The spin-current vertex identity and the absence of an l = 1 divergence in the spin-current susceptibility

Statement

Consider a normal Fermi liquid of spin-1/2 particles, of mass m and number density n, whose interaction depends on positions and not on spins or momenta. Let Z be the quasiparticle residue and m* the effective mass. Let F₁ˢ and F₁ᵃ be the l = 1 Landau parameters of the spin-symmetric and spin-antisymmetric channels. Let Λ^ω be the factor by which the interaction multiplies the spin-current vertex on the Fermi surface when the wave vector q goes to zero before the frequency ω. Under the premises listed below, three results hold.

(a) The vertex obeys Leggett's identity,

ZΛ^ω m*/m = 1 + F₁ᵃ/3.  (1)

(b) The static spin-current susceptibility at long wavelength is

χ^q = χ^ω + (n m*/m²) (ZΛ^ω)²/(1 + F₁ᵃ/3),  (2)

where χ^ω is the susceptibility with the limits taken in the opposite order. By (1), the second term, called the quasiparticle part, equals

χ_qp = (n/m*)(1 + F₁ᵃ/3).  (3)

At the l = 1 Pomeranchuk point F₁ᵃ = −3, where the denominator in (2) vanishes, χ_qp has a zero and no pole.

(c) The total keeps the value it has in the free gas, and the interaction decides how it is divided:

χ^q = n/m,  χ^ω = (n/m*)(F₁ˢ − F₁ᵃ)/3 ≥ 0.  (4)

Premises and conventions

We set ħ = 1. The system fills a periodic three-dimensional box of volume Ω, and Ω → ∞ is taken before q and ω go to zero. The label σ = ±1 is the eigenvalue of the Pauli matrix σ_z. A hat marks a unit vector. A superscript q denotes the limit ω = 0 followed by q → 0, and a superscript ω denotes the limit q = 0 followed by ω → 0.

P1. The Hamiltonian is

H = Σ_i p_i²/(2m) + Σ_(i<j) V(r_i − r_j),

with V isotropic, short-ranged and independent of spin.

P2. The temperature is zero. The ground state |0⟩ is nondegenerate, homogeneous, isotropic and unpolarised, and it carries no current.

P3. The Green function has a quasiparticle pole. To first order in the distance from the Fermi surface, with the frequency ε measured from the chemical potential,

G⁻¹(k, ε) = (ε − ξ_k)/Z,  ξ_k = v*(|k| − k_F),  v* = k_F/m*.

The pole lies below the real axis for ξ_k > 0 and above it for ξ_k < 0. Luttinger's theorem gives n = k_F³/(3π²). The quasiparticle density of states for both spins is N* = m*k_F/π², so that N*k_F²/3 = n m*.

P4. The kernel that is irreducible in the particle–hole channel is continuous at q = 0, ω = 0. So is the product of two Green functions, apart from the contribution in which both are replaced by their poles. The ω-limits of the vertex and of the scattering amplitude exist.

P5. In both channels 1 + F_l/(2l + 1) > 0 for every l. The point F₁ᵃ = −3 is approached from above, with Z and m* tending to finite positive values.

The spin-current density, defined without the factor 1/2 of the spin, is

j(r) = (1/2m) Σ_i σ_i [p_i δ(r − r_i) + δ(r − r_i) p_i].

Its source is a vector potential A(r), with the dimension of momentum, that acts with opposite signs on the two spins:

H[A] = Σ_i [p_i − σ_i A(r_i)]²/(2m) + Σ_(i<j) V(r_i − r_j)
     = H − ∫ j·A d³r + (1/2m) ∫ ρ A² d³r.  (5)

Here ρ(r) is the number-density operator, and σ_i² = 1 has been used in the last term.

The susceptibility χ(q, ω) is the coefficient in the response δ⟨j⟩ = χA to the term −∫ j·A d³r, for A parallel to q. The Kubo formula gives

χ(q, ω) = (2/Ω) Σ_ν E_ν |⟨ν| q̂·j_q |0⟩|²/(E_ν² − ω²),  (6)

where j_q = ∫ j(r) exp(iq·r) d³r and the sum runs over the excited states ν, with excitation energies E_ν. At q = 0 the direction q̂ is taken as the z axis.

The vertex Γ is defined through the inverse Green function. A field A exp(iq·r − iωt) changes the element of G⁻¹ that leads from (k − q/2, ε − ω/2) to (k + q/2, ε + ω/2) by σA·Γ. For free particles (5) gives Γ = γ, with γ = k/m.

Step 1. A static longitudinal field is a pure gauge

Take A = ∇φ, with φ(r) periodic and independent of time, and define the unitary operator

U = exp[i Σ_i σ_i φ(r_i)].

It transforms the momenta as U p_i U† = p_i − σ_i ∇φ(r_i). It is built from positions and from the σ_i, so by P1 it commutes with the interaction. Therefore

H[∇φ] = U H U†,  (7)

and the ground-state energy does not depend on φ.

Choose φ = (A₀/|q|) sin(q·r), with q ≠ 0 an allowed wave vector of the box, so that A = A₀ q̂ cos(q·r). The energy shift of first order in A₀ vanishes by P2. At second order there are two contributions. The last term of (5), averaged in the ground state, gives n A₀²Ω/(4m). The term linear in A is −(A₀/2) q̂·(j_q + j_−q). In second-order perturbation theory it gives −A₀²Ω χ(q, 0)/4, by comparison with (6). The two must cancel:

(A₀²Ω/4) [n/m − χ(q, 0)] = 0.

Hence

χ(q, 0) = n/m for every q ≠ 0.  (8)

The limit q → 0 is the first equation of (4). This step has used P1 and P2 and no property of quasiparticles.

Step 2. The two limits of the vertex

Let R = G(k + q/2, ε + ω/2) G(k − q/2, ε − ω/2). The irreducible kernel is the functional derivative of the self-energy of spin σ with respect to the Green function of spin σ′. It has the form Iˢ + σσ′Iᵃ. It is symmetric in its two momentum–frequency arguments, being a second derivative of the Luttinger–Ward functional. In the products below, each factor R is accompanied by the integral

2 ∫ d³k dε/[i(2π)⁴]

over its arguments, where the 2 is the spin sum.

The field changes G by −σ R A·Γ. This change is odd in σ, so Iˢ drops out of the spin sum, and the self-energy changes by −σ IᵃR A·Γ. Since G⁻¹ is the free inverse propagator minus the self-energy, the vertex obeys the Bethe–Salpeter equation

Γ = γ + IᵃRΓ.  (9)

By P4, the dependence on the order of limits comes from the two poles in R. Write ξ₊ and ξ₋ for ξ at k + q/2 and k − q/2. The frequency integral of the pole product vanishes when both poles lie on the same side of the real axis. When they lie on opposite sides, it is given by one residue. With the step function Θ, both cases are contained in

∫ (dε/2πi) R_pole = Z² [Θ(−ξ₋) − Θ(−ξ₊)]/(ω − ξ₊ + ξ₋).

For small q we have ξ₊ − ξ₋ = v* k̂·q, and the difference of step functions becomes δ(ξ_k) v* k̂·q. The expression vanishes in the ω-limit. As q and ω go to zero, both poles move to ε = 0, so the weight is concentrated there. Thus

R = R^ω + ΔR,
ΔR = 2πi Z² δ(ε) δ(ξ_k) v* k̂·q/(ω − v* k̂·q).  (10)

In the q-limit the last fraction equals −1, whatever the direction of q. For any two smooth functions X and Y we then have

X ΔR Y = −N*Z² ⟨XY⟩,  (11)

where the brackets denote the angular average at |k| = k_F and ε = 0.

Insert (10) into (9) and move the regular part to the left:

(1 − IᵃR^ω) Γ = γ + Iᵃ ΔR Γ.

Define Γ^ω = (1 − IᵃR^ω)⁻¹γ and T = (1 − IᵃR^ω)⁻¹Iᵃ. These are the ω-limits of the vertex and of the spin-antisymmetric scattering amplitude. Then

Γ = Γ^ω + T ΔR Γ.  (12)

The Landau function is T on the Fermi surface, made dimensionless:

Fᵃ(θ) = N*Z²T = Σ_l F_lᵃ P_l(cos θ).

Here θ is the angle between the two momenta and P_l is a Legendre polynomial. The function Fˢ is built in the same way from Iˢ. By (11), the q-limit of (12) is

Γ^q(k̂) = Γ^ω(k̂) − ⟨Fᵃ(θ) Γ^q(k̂′)⟩,

with the average taken over k̂′. By P5 this equation has a unique solution. It does not contain the direction of q, so isotropy makes both vertices parallel to k. On the Fermi surface we may write

Γ^ω = Λ^ω k/m,  Γ^q = Λ^q k/m.

The addition theorem for spherical harmonics shows that ⟨P_l(cos θ) k̂′⟩ equals k̂/3 for l = 1 and vanishes for every other l. It follows that Λ^q = Λ^ω − (F₁ᵃ/3)Λ^q, that is,

Λ^ω = (1 + F₁ᵃ/3) Λ^q.  (13)

Step 3. The gauge transformation fixes the static vertex

By (7), the ground state in the field A = ∇φ is U|0⟩. The annihilation operator transforms as U†ψ_σ(r)U = exp[iσφ(r)] ψ_σ(r). The Green function in the field is therefore

G_σ(r, r′; ε) = exp[iσφ(r)] G(r − r′; ε) exp[−iσφ(r′)].

This is a similarity transformation, so G⁻¹ transforms in the same way. To first order in φ, its change is the commutator iσ(φG⁻¹ − G⁻¹φ). For one Fourier component φ₀ exp(iq·r), the element between k − q/2 and k + q/2 is

iσφ₀ [G⁻¹(k − q/2, ε) − G⁻¹(k + q/2, ε)].

The amplitude of the field is A = iqφ₀, so by the definition of the vertex the same element equals iσφ₀ q·Γ. Equating the two gives the static Ward identity

q·Γ = G⁻¹(k − q/2, ε) − G⁻¹(k + q/2, ε)  at ω = 0.  (14)

Let q → 0. Step 2 showed that Γ^q does not depend on the direction of q, so (14) determines all its components: Γ^q = −∇_k G⁻¹. On the Fermi surface P3 gives −∇_k G⁻¹ = v*k̂/Z = k/(Zm*). Hence

ZΛ^q = m/m*.  (15)

Multiply (13) by Zm*/m and use (15). The result is ZΛ^ω m*/m = 1 + F₁ᵃ/3, which proves (1).

Equation (15) shows that Λ^q stays finite as F₁ᵃ → −3. The factor 1 + F₁ᵃ/3 in (13) must then appear as a zero of Λ^ω, since it cannot appear as a pole of Λ^q.

Step 4. The susceptibility

Take q and A along z, and let γ and Γ now stand for their z components. The induced current is the integral of σγ times the change of G, so

χ = −γRΓ.

The definition of Γ^ω and the symmetry of the kernel give γ = Γ^ω − Γ^ω R^ω Iᵃ. Substitute this for the left-hand factor γ, and use IᵃRΓ = Γ − γ from (9):

γRΓ = Γ^ω R Γ − Γ^ω R^ω (Γ − γ)
    = Γ^ω ΔR Γ + Γ^ω R^ω γ.

The last term is −χ^ω. Therefore

χ = χ^ω − Γ^ω ΔR Γ.  (16)

In the q-limit, (11) and the average ⟨k_z²⟩ = k_F²/3 turn this into

χ^q = χ^ω + N*Z² Λ^ω Λ^q k_F²/(3m²)
    = χ^ω + (n m*/m²)(ZΛ^ω)(ZΛ^q).  (17)

Eliminating Λ^q by (13) gives (2). Inserting (1) and (15) gives instead

χ_qp = (n m*/m²)(m/m*)²(1 + F₁ᵃ/3) = (n/m*)(1 + F₁ᵃ/3),

which is (3). In (2) the vertex enters twice, so the numerator has a double zero at F₁ᵃ = −3 while the denominator has a simple one. One power of 1 + F₁ᵃ/3 is left over. This proves (b).

Step 5. The regular part and a bound on F₁ᵃ

Subtracting (3) from (8) gives

χ^ω = n/m − (n/m*)(1 + F₁ᵃ/3).  (18)

Steps 1 to 4 can be repeated for the particle current, with σ_i replaced by 1 in j and in U, and with Iᵃ replaced by Iˢ. They give (18) with F₁ˢ in place of F₁ᵃ. At q = 0 the particle current is the total momentum divided by m. The total momentum commutes with H, so it has no matrix element between |0⟩ and an excited state. By (6), χ^ω vanishes in this channel, and (18) becomes

m*/m = 1 + F₁ˢ/3.  (19)

Write n/m = (n/m*)(1 + F₁ˢ/3) in the spin-channel equation (18). This gives χ^ω = (n/m*)(F₁ˢ − F₁ᵃ)/3.

The total spin current J = Σ_i σ_i p_i/m obeys

dJ/dt = i[H, J] = −(1/m) Σ_(i<j) (σ_i − σ_j) ∇V(r_i − r_j).

Forces between opposite spins change it, so its matrix elements in (6) need not vanish. Let ω approach zero along the imaginary axis. Every term of (6) is then non-negative, so χ^ω ≥ 0. This completes the proof of (c).

Combining (1), (3) and (19) gives

ZΛ^ω = (1 + F₁ᵃ/3)/(1 + F₁ˢ/3) = χ_qp/(n/m).  (20)

Thus ZΛ^ω is the fraction of the static susceptibility that belongs to the quasiparticle part. The inequality χ^ω ≥ 0, together with P5, implies F₁ᵃ ≤ F₁ˢ and 0 < ZΛ^ω ≤ 1. As F₁ᵃ → −3, this fraction goes to zero and χ^ω rises to n/m. The sum stays at n/m throughout.

Step 5 divides the fixed total between χ_qp and χ^ω, and the figure shows both parts in units of n/m on a logarithmic scale, with F₁ᵃ treated as a free parameter and F₁ˢ held at 0.0694, its value in the ⁶Li model below. Towards the Pomeranchuk point F₁ᵃ = −3, just beyond the left edge, χ_qp falls to zero and the regular part takes over its weight. The third curve is the second term of (2) with ZΛ^ω set to 1, which lies above the total n/m and grows without bound as F₁ᵃ → −3.

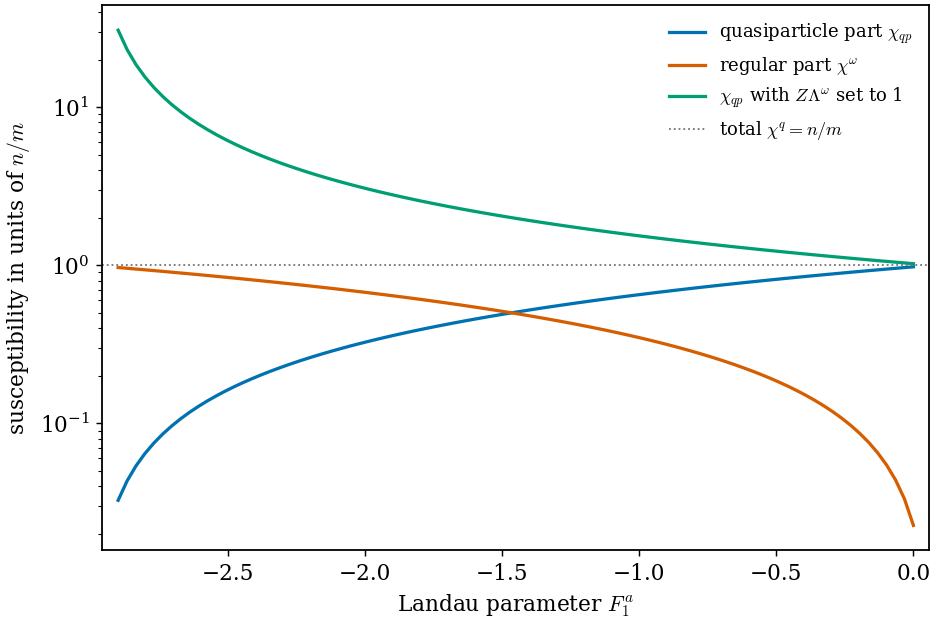

Step 6. Other operators with l = 1

Replace the bare vertex k/m by h(|k|) k/m, with a smooth real function h. The derivations of (13) and (2) used the angular dependence of the bare vertex and not its radial dependence. They therefore hold with a new factor Λ_h^ω and a new regular part χ_h^ω, which is non-negative by (6).

Steps 1 and 3 used the particular coupling that U generates, which is the one with constant h. For other h they place no condition on Λ_h^ω. If Λ_h^ω tends to a nonzero value as F₁ᵃ → −3, then (2) shows that the susceptibility of that operator diverges. The absence of the divergence is thus a property of the spin current, and (1) does not by itself forbid F₁ᵃ to reach −3.

The contact model at second order

Take the zero-range limit of V, described by a scattering length a > 0, and assume a normal state that satisfies P2 to P5. Define g = 4πa/m and x = k_F a. All results below are truncated after order x².

Label the states by the occupation numbers n↑(k) and n↓(k) of the free gas, which become the quasiparticle occupations when the interaction is switched on. Let ρ↑ and ρ↓ be the two densities. Eliminating the bare strength of the potential in favour of a subtracts from the second-order energy its value without Pauli blocking. The interaction energy per volume is then

E_int/Ω = g ρ↑ρ↓ + g² ∫ n↑(k₁) n↓(k₂) [(1 − n↑(k₃))(1 − n↓(k₄)) − 1]/D.

The integral runs over k₁, k₂ and k₃, each with the measure d³k/(2π)³, and is a principal value. Momentum conservation sets k₄ = k₁ + k₂ − k₃, and

D = (k₁² + k₂² − k₃² − k₄²)/(2m) = −(k₃ − k₁)·(k₃ − k₂)/m.

The term with four occupation numbers is odd under the exchange of the pair (1, 2) with the pair (3, 4), so it integrates to zero. Exchanging the labels 3 and 4 in the term with n↓(k₄) leaves

E_int/Ω = g ρ↑ρ↓ + m g² ∫ n↑(k₁) n↓(k₂) [n↑(k₃) + n↓(k₃)]/[(k₃ − k₁)·(k₃ − k₂)].  (21)

By Landau's identification of the ω-limit amplitude, the second functional derivative of the energy density with respect to the occupations is f_σσ′ = (Fˢ + σσ′Fᵃ)/N*. Differentiating (21) at two momenta k and k′ on the Fermi surface leaves one integral over the Fermi sphere |p| < k_F. It is of one of two kinds:

C = ∫ [d³p/(2π)³] 1/[(p − k)·(p − k′)],
B = 2 ∫ [d³p/(2π)³] 1/[(k′ − k)·(k′ − p)].

When the two derivatives act on the occupations of k₁ and k₂, they give C. When one of them acts on the occupation of k₃, they give B/2. For parallel spins there are two assignments of the second kind. For opposite spins there are two of each kind. Therefore

f↑↑ = m g² B,  f↑↓ = g + m g² (2C + B).  (22)

Put s = sin(θ/2), c = cos(θ/2) and L = ln[(1 + s)/(1 − s)], and measure momenta inside the integrals in units of k_F.

For B, let u be the component of p along k′ − k. The denominator is 2s(s − u), and the slice of the sphere at fixed u has area π(1 − u²). Writing 1 − u² = (1 − s²) + (s − u)(s + u) shows that the principal value of ∫ (1 − u²) du/(s − u) from −1 to 1 is 2s + (1 − s²)L. Hence

B = (k_F/4π²) [1 + (1 − s²)L/(2s)].

For C, let r be the distance of p from the midpoint (k + k′)/2, which lies at a distance c from the origin. The denominator is r² − s². Consider two opposite rays from the midpoint, with direction cosines ±u relative to k + k′. They meet the Fermi surface at r± = t ∓ cu, where t = √(s² + c²u²), so that r₊ + r₋ = 2t and r₊r₋ = s². Each ray contributes

∫ r² dr/(r² − s²) = r± + (s/2) ln|(r± − s)/(r± + s)|.

The two add up to 2t + (s/2) ln[(t − s)/(t + s)]. This is the derivative with respect to u of ut + (su/2) ln[(t − s)/(t + s)]. Integrating over u from 0 to 1, where t = 1, and over the azimuth gives

C = (k_F/4π²)(1 − sL/2).

To this order N* may be replaced by m k_F/π². Half the sum and half the difference of the two functions in (22) then give

Fˢ = 2x/π + (4x²/π²) [2 + (1 − 2s²)L/(2s)],
Fᵃ = −2x/π − (4x²/π²) (1 − sL/2).

Since cos θ = 1 − 2s², the l = 1 coefficient of either function is F₁ = 6 ∫ s(1 − 2s²) F ds, taken from 0 to 1. The constant terms drop out. The series L = 2(s + s³/3 + s⁵/5 + …), integrated term by term over the same range, gives

∫ L ds = 2 ln 2,  ∫ s²L ds = (2 ln 2 + 1)/3,  ∫ s⁴L ds = (4 ln 2 + 3)/10.

It follows that

F₁ˢ = (12x²/π²) ∫ (1 − 2s²)² L ds = 8(7 ln 2 − 1) x²/(5π²),
F₁ᵃ = (12x²/π²) ∫ s²(1 − 2s²) L ds = −8(2 + ln 2) x²/(5π²).  (23)

Expanding (20) and using (4), we obtain

ZΛ^ω = 1 − η,  χ^ω = η n/m,
η = (F₁ˢ − F₁ᵃ)/3 = 8(1 + 8 ln 2) x²/(15π²).  (24)

Direct evaluation of the regular part

The value of χ^ω in (24) rests on the vertex identity. It can also be computed from (6) without that identity.

To first order in g, the interaction connects the free ground state to states in which an up spin has moved from k to k + q and a down spin from p to p − q. Here q is the momentum transferred in the collision. The matrix element is g/Ω, and the spin current of such a state is 2q/m. The element of J_z between the perturbed states therefore has magnitude 2g|q_z|/(mΩE), where E is the excitation energy. The ω-limit of (6) becomes

χ^ω = 2g² ∫ [d³k d³p d³q/(2π)⁹] (2q_z/m)²/E³,

with k and p inside the Fermi sphere and with k + q and p − q outside it.

Put b = |q|/(2k_F), y = b + k·q̂/k_F and y′ = b − p·q̂/k_F. Then E = |q|k_F(y + y′)/m. At fixed y > 0, the allowed k fill the slice of the Fermi sphere, less the part for which k + q is also inside. This area is πk_F² w(y), where

w(y) = [1 − (y − b)²]₊ − [1 − (y + b)²]₊

and [ ]₊ denotes the positive part. No k is allowed for y < 0. The same holds for p and y′. Averaging q_z² to q²/3 and collecting the factors gives

χ^ω = g² m k_F⁵ K/(48π⁶) = (n/m) K x²/π²,  (25)

K = 4 ∫ b M(b) db,  M(b) = ∫∫ w(y) w(y′) dy dy′/(y + y′)³,

with all three variables running from 0 to ∞.

Three integrations by parts in each of y and y′ replace 1/(y + y′)³ by (y + y′)³ ln(y + y′)/12. They replace w by its third derivative, which consists of delta functions and their first derivatives at the break points of w. Summing these terms gives, for b < 1,

M = 8b²/3 − (4/3) [(1 + b³) ln(1 + b) + (1 − b³) ln(1 − b)],

and, for b > 1,

M = 8b/3 + (8b³/3 − 4b) ln(1 − 1/b²) + (4/3) ln[(b − 1)/(b + 1)].

The range b < 1 contributes (8/15)(7 − 4 ln 2) to K, and the range b > 1 contributes (16/5)(2 ln 2 − 1). Their sum is

K = (8/15)(1 + 8 ln 2).

Thus Kx²/π² = η, and (25) agrees with (24). At order x², the weight that the quasiparticle part loses equals the weight carried by the excitations with two particles and two holes.

Numerical illustration: a model of ⁶Li

Take atoms of mass m = 6.015 amu, with two equally populated internal states serving as σ = ±1, at a total density n = 10¹³ cm⁻³. The scattering length a = 50 nm is an assumed parameter, so the results are those of the model. With A measured as a momentum, ħ does not appear in x or in the susceptibilities.

The Fermi wave number is k_F = 6.67 μm⁻¹, which gives x = 0.333. Equations (15), (19) and (23) to (25), each truncated after order x², give

F₁ˢ = 0.0694
F₁ᵃ = −0.0485
m*/m = 1 + F₁ˢ/3 = 1.0231
ZΛ^q = 1 − F₁ˢ/3 = 0.9769
ZΛ^ω = 1 − η = 0.9607
χ^ω/(n/m) = Kx²/π² = 0.0393

If ZΛ^ω were set to 1 in (2), the quasiparticle part would be (1 + η) n/m = 1.0393 n/m. That exceeds the total allowed by (8), and the non-negative χ^ω could not compensate for the excess. With the vertex given by (1), the quasiparticle part is χ_qp = 9.62 × 10⁴⁴ kg⁻¹ m⁻³. The directly evaluated regular part is χ^ω = 3.9 × 10⁴³ kg⁻¹ m⁻³. Their sum is the free-gas value, n/m = 1.001 × 10⁴⁵ kg⁻¹ m⁻³.